Dear colleague,

An electron that tunnels through an oscillating barrier leaves with its energy unchanged or shifted by whole quanta $\hbar\omega$. The six problems below turn the ratio of the first two sidebands into a traversal time, and then apply it to your AlGaAs barrier with its LO phonons.

**Conventions.** The electron has one constant mass $m$, the potential is zero on both sides of the barrier, and a state of energy $E$ carries the factor $e^{-iEt/\hbar}$. $T_0$ is the transmission probability at the incident energy $E$. $T_+$ and $T_-$ are the transmitted fluxes at $E+\hbar\omega$ and $E-\hbar\omega$, each divided by the incident flux. The index $\sigma=\pm1$ labels the sideband. All sidebands are taken to first order in the coupling amplitude.

## Problem 1. The sidebands of a square barrier

The potential is $V_0+V_1\cos\omega t$ for $0<x<d$ and zero elsewhere, with $\hbar\omega<E$ and $E+\hbar\omega<V_0$. The barrier is opaque: $e^{-2qd}$ is dropped against 1 for each decay constant $q$ that occurs. Find $T_\sigma/T_0$.

**Solution.** Define

$$k=\frac{\sqrt{2mE}}{\hbar},\qquad \kappa=\frac{\sqrt{2m(V_0-E)}}{\hbar},$$

and let $k_\sigma,\kappa_\sigma$ be the same quantities at the energy $E+\sigma\hbar\omega$. Let $\psi$ be the static solution at $E$. Inside the barrier the sideband component $c_\sigma$ obeys

$$(E+\sigma\hbar\omega)\,c_\sigma=-\frac{\hbar^2}{2m}c_\sigma''+V_0c_\sigma+\frac{V_1}{2}\psi .$$

A particular solution is $a_\sigma\psi$ with $a_\sigma=\sigma V_1/(2\hbar\omega)$, as insertion shows. The general solution adds a decaying and a growing exponential:

$$c_\sigma=a_\sigma\psi+B_\sigma e^{-\kappa_\sigma x}+C_\sigma e^{\kappa_\sigma(x-d)} .$$

*Entrance.* For an opaque barrier $\psi=De^{-\kappa x}$ near $x=0$, and the $C_\sigma$ term drops out there. On the left the sideband has an outgoing wave $\rho_\sigma e^{-ik_\sigma x}$ and no incident one. Continuity of value and slope gives

$$\rho_\sigma=a_\sigma D+B_\sigma,\qquad -ik_\sigma\rho_\sigma=-\kappa a_\sigma D-\kappa_\sigma B_\sigma,$$

and therefore

$$B_\sigma=-a_\sigma D\,\frac{\kappa-ik_\sigma}{\kappa_\sigma-ik_\sigma}.$$

*Exit.* Let $p=\psi(d)$ and $p_\sigma=c_\sigma(d)$. On the right the waves are outgoing, so $\psi'(d)=ikp$ and $c_\sigma'(d)=ik_\sigma p_\sigma$. Eliminating $C_\sigma$ from the value and slope conditions leaves

$$(\kappa_\sigma-ik_\sigma)\,p_\sigma=a_\sigma(\kappa_\sigma-ik)\,p+2\kappa_\sigma B_\sigma e^{-\kappa_\sigma d}.$$

The same elimination for the static wave gives $(\kappa-ik)p=2\kappa De^{-\kappa d}$. Inserting $B_\sigma$ and $D$, we find $p_\sigma=a_\sigma S_\sigma p$ with

$$S_\sigma=\frac{\kappa_\sigma-ik}{\kappa_\sigma-ik_\sigma}-\frac{\kappa_\sigma}{\kappa}\,\frac{(\kappa-ik)(\kappa-ik_\sigma)}{(\kappa_\sigma-ik_\sigma)^2}\,e^{(\kappa-\kappa_\sigma)d}.$$

Flux is proportional to wavenumber, so

$$\boxed{\frac{T_\sigma}{T_0}=\left(\frac{V_1}{2\hbar\omega}\right)^2\frac{k_\sigma}{k}\,|S_\sigma|^2}$$

## Problem 2. A time appears

Let $\hbar\omega/E$ and $\hbar\omega/(V_0-E)$ tend to zero while $\omega d/\kappa$ stays fixed. Find the sidebands, their asymmetry, and the condition under which the barrier acts as if it were static at each instant.

**Solution.** From $\kappa^2-\kappa_\sigma^2=2m\sigma\omega/\hbar$ we have

$$(\kappa-\kappa_\sigma)d=\frac{2m\sigma\omega d}{\hbar(\kappa+\kappa_\sigma)}\;\to\;\sigma\omega\tau,\qquad \tau=\frac{md}{\hbar\kappa}.$$

All the fractions in $S_\sigma$ tend to 1, as does $k_\sigma/k$. Hence $S_\sigma\to1-e^{\sigma\omega\tau}$ and

$$\boxed{\frac{T_\pm}{T_0}=\left(\frac{V_1}{2\hbar\omega}\right)^2\left(e^{\pm\omega\tau}-1\right)^2}$$

Because $(e^{-\omega\tau}-1)^2=e^{-2\omega\tau}(e^{\omega\tau}-1)^2$, the ratio is $T_+/T_-=e^{2\omega\tau}$, and

$$\boxed{\frac{T_+-T_-}{T_++T_-}=\tanh\omega\tau}$$

The drive amplitude $V_1$ has cancelled. You can therefore read off $\tau=\ln(T_+/T_-)/(2\omega)$ without calibrating it.

*The static picture.* Raise the barrier by a small constant $\delta$. The exponent $\kappa d$ grows by $\tau\delta/\hbar$, so the leading exponential of the amplitude is multiplied by $1-\tau\delta/\hbar$. Putting $\delta=V_1\cos\omega t$ gives two equal sidebands,

$$\frac{T_\pm}{T_0}=\left(\frac{V_1\tau}{2\hbar}\right)^2 .$$

The boxed sidebands reduce to this when $e^{\pm\omega\tau}-1$ can be replaced by $\pm\omega\tau$, that is, when $\omega\tau\ll1$.

## Problem 3. Barriers of other shapes

Extend $\tau$ to a smooth barrier $V(x)$ with turning points $x_1<x_2$, modulated uniformly between them. Relate it to the tunnelling exponent

$$\theta(E)=\frac1\hbar\int_{x_1}^{x_2}\sqrt{2m(V-E)}\,dx,\qquad T_0=e^{-2\theta}.$$

**Solution.** Write $c_\sigma=\varphi_\sigma\psi$ and use the semiclassical decay $\psi'/\psi=-\kappa(x)$. The sideband equation becomes

$$\sigma\hbar\omega\,\varphi_\sigma=\frac{\hbar^2\kappa}{m}\varphi_\sigma'-\frac{\hbar^2}{2m}\varphi_\sigma''+\frac{V_1}{2}.$$

Three premises enter:

- $\varphi_\sigma''$ is dropped against $2\kappa\varphi_\sigma'$.
- $\varphi_\sigma$ vanishes at the entrance.
- The exit transmits both energies with the same factor.

For the square barrier, the limit in Problem 2 supplies the last two. With the new variable $ds=m\,dx/(\hbar\kappa)$,

$$\hbar\frac{d\varphi_\sigma}{ds}=\sigma\hbar\omega\,\varphi_\sigma-\frac{V_1}{2},\qquad \varphi_\sigma=-\frac{\sigma V_1}{2\hbar\omega}\left(e^{\sigma\omega s}-1\right).$$

At the exit $s=\tau$, and $|\varphi_\sigma|^2$ reproduces the sidebands of Problem 2 with

$$\boxed{\tau=\int_{x_1}^{x_2}\frac{m\,dx}{\sqrt{2m(V-E)}}=-\hbar\frac{d\theta}{dE}}$$

The second equality follows by differentiating $\theta$ under the integral. The moving end points contribute nothing, since the integrand of $\theta$ vanishes there. The derivative acts on $\theta$, which is half the exponent of the probability.

## Problem 4. The energy that carries a thermal rate

Electrons arrive with Boltzmann weight $e^{-\beta E}$, where $\beta=1/(k_BT)$. At which energy is $e^{-\beta E}T_0(E)$ largest? Treat a graded barrier $V=V_0/\cosh^2(x/a)$, then compare the square one. For numbers take a model graded AlGaAs barrier with assumed mass 0.1 $m_e$, assumed height 0.4 eV and assumed length $a=$ 3 nm, at 300 K. The assumed mode quantum is 36 meV.

**Solution.** The negative exponent is $\Phi(E)=\beta E+2\theta(E)$. By Problem 3 its derivative is $\beta-2\tau/\hbar$, so a stationary point has

$$\boxed{\tau(E^*)=\frac{\beta\hbar}{2}}$$

Whether this is the largest weight depends on the shape, because $\Phi''=-(2/\hbar)\,d\tau/dE$. A maximum of the weight needs $\tau$ to fall with energy.

*Graded barrier.* Substituting $u=\sinh(x/a)$,

$$\tau=a\sqrt{\frac m2}\int\frac{du}{\sqrt{V_0-E-Eu^2}}=\pi a\sqrt{\frac{m}{2E}},$$

where the integral runs between the zeros of the root. This time falls with $E$. Integrating $d\theta/dE=-\tau/\hbar$ from $\theta(V_0)=0$ gives

$$\theta=\frac{\pi a\sqrt{2m}}{\hbar}\left(\sqrt{V_0}-\sqrt E\right).$$

The stationary energy is

$$E^*=\frac{2\pi^2ma^2}{(\beta\hbar)^2},$$

and with it the exponent becomes a complete square plus a constant:

$$\Phi(E)=\beta\left(\sqrt E-\sqrt{E^*}\right)^2+2\beta\sqrt{E^*V_0}-\beta E^* .$$

So $E^*$ has the largest weight of all tunnelling energies, provided $E^*<V_0$. For the model barrier $E^*=$ 0.156 eV, which lies below the top, and $\tau(E^*)=$ 12.7 fs.

At this energy $\omega\tau=\hbar\omega/(2k_BT)$, so the static picture there requires $\hbar\omega\ll2k_BT$. The assumed quantum gives $\omega\tau=$ 0.696.

*Square barrier.* Here $\tau=d\sqrt{m/[2(V_0-E)]}$ rises with $E$. A stationary point then has $\Phi''<0$ and marks a minimum of the weight. For this shape $\tau=\beta\hbar/2$ does not select a representative energy.

## Problem 5. From a classical drive to a phonon

Replace the drive by one oscillator mode in thermal equilibrium, coupled as $g(b+b^\dagger)$ to an electron inside the barrier. Find the sidebands and the condition for them to be equal.

**Solution.** Start with $n$ quanta in the mode. Absorption leads to the state with $n-1$ quanta and an electron at $E+\hbar\omega$. Emission leads to $n+1$ quanta and an electron at $E-\hbar\omega$. The component equations are those of Problem 1, with $V_1/2$ replaced by $g\sqrt n$ for absorption and by $g\sqrt{n+1}$ for emission.

The final oscillator states are orthogonal, so probabilities add. The thermal average of $n$ is $\bar n=1/(e^{\beta\hbar\omega}-1)$. In the limit of Problem 2,

$$\frac{T_+}{T_0}=\bar n\left(\frac{g}{\hbar\omega}\right)^2(e^{\omega\tau}-1)^2,\qquad
\frac{T_-}{T_0}=(\bar n+1)\left(\frac{g}{\hbar\omega}\right)^2(1-e^{-\omega\tau})^2 .$$

Since $\bar n/(\bar n+1)=e^{-\beta\hbar\omega}$, the ratio is $T_+/T_-=e^{2\omega\tau-\beta\hbar\omega}$, and

$$\boxed{\frac{T_+-T_-}{T_++T_-}=\tanh\left[\omega\left(\tau-\frac{\beta\hbar}{2}\right)\right]}$$

The longer traversal favours absorption, while the scarcity of thermal quanta favours emission. The two balance at $\tau=\beta\hbar/2$ for every mode frequency within the premises. For the graded barrier of Problem 4, with electrons and phonons at one temperature, this balance occurs at the representative energy $E^*$.

## Problem 6. Your AlGaAs barrier and its LO phonons

Take a square model barrier with the mass, height and mode quantum assumed in Problem 4. Its assumed thickness is 12 nm, the assumed injection energy is 0.2 eV, and the assumed coupling is $g=$ 5 meV. One mode of fixed frequency stands for the LO phonons. Find the traversal time, decide whether the static picture applies, and predict the sidebands at 100 K and 300 K.

**Solution.** *Time.* Problem 2 gives $\tau=$ 14.3 fs. With $\omega=$ 54.7 ps$^{-1}$ this makes $\omega\tau=$ 0.782.

*Static picture.* Consider first a classical drive at the phonon frequency, and measure the sidebands in units of $(V_1/2\hbar\omega)^2T_0$. The static picture gives $(\omega\tau)^2=$ 0.612 for both. The formula of Problem 2 gives 1.41 for the upper sideband and 0.295 for the lower, with asymmetry $\tanh\omega\tau=$ 0.654. The upper sideband exceeds the lower by a factor of 4.78, so the static picture fails for this mode.

*Finite quantum.* Here $\hbar\omega/(V_0-E)=$ 0.180, which is not infinitesimal. The full expression of Problem 1 requires no such limit. It gives 1.57 and 0.282 in the same units, and an asymmetry of 0.696. The largest dropped opacity factor, $e^{-2\kappa_+d}$, is 1.45 × 10⁻⁷.

*Phonons.* The replacement of Problem 5 applies to the full expression as well: multiply by $\bar n$ or $\bar n+1$, and put $g$ for $V_1/2$. The sidebands and the first asymmetry column below use the full expression. The last column uses the $\tanh$ formula of Problem 5.

| Temperature (K) | $\bar n$ | $T_+/T_0$ | $T_-/T_0$ | Asymmetry, full | Asymmetry, $\tanh$ |
|---|---|---|---|---|---|
| 100 | 0.0156 | 4.73 × 10⁻⁴ | 0.00552 | −0.842 | −0.863 |
| 300 | 0.331 | 0.0100 | 0.00723 | 0.163 | 0.0860 |

Both versions change sign between the two temperatures: emission leads at the lower one and absorption at the higher. The balance temperature $\hbar/(2k_B\tau)$ is 267 K in the limiting formula, and the full expression puts it at 243 K.

The plot below shows both asymmetries against temperature for the same barrier, with the thickness fixed at 12 nm, the injection energy at 0.2 eV and the mode quantum at 36 meV. Both curves rise from emission-dominated to absorption-dominated transmission, and the full expression crosses zero at the lower temperature.

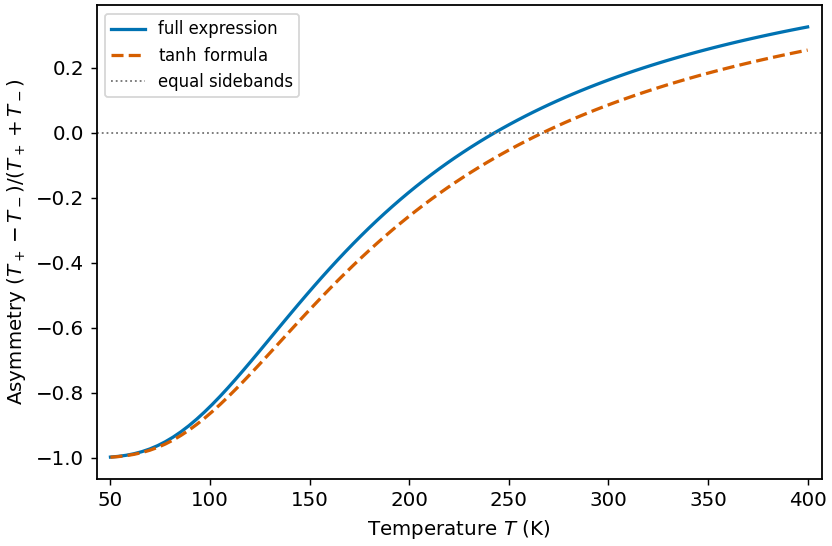

*What to extract from data.* Solving the result of Problem 5 for the time gives

$$\tau=\frac{\hbar}{2k_BT}+\frac{1}{2\omega}\ln\frac{T_+}{T_-},$$

and the coupling $g$ cancels. If you feed the full sidebands of this model into the formula, it returns 15.7 fs at either temperature, against the 14.3 fs defined by $md/(\hbar\kappa)$. The difference of 9.94 percent comes from the finite phonon quantum, and you should correct for it with the full expression of Problem 1, including the factor $k_\sigma/k$, before quoting a traversal time for such a barrier.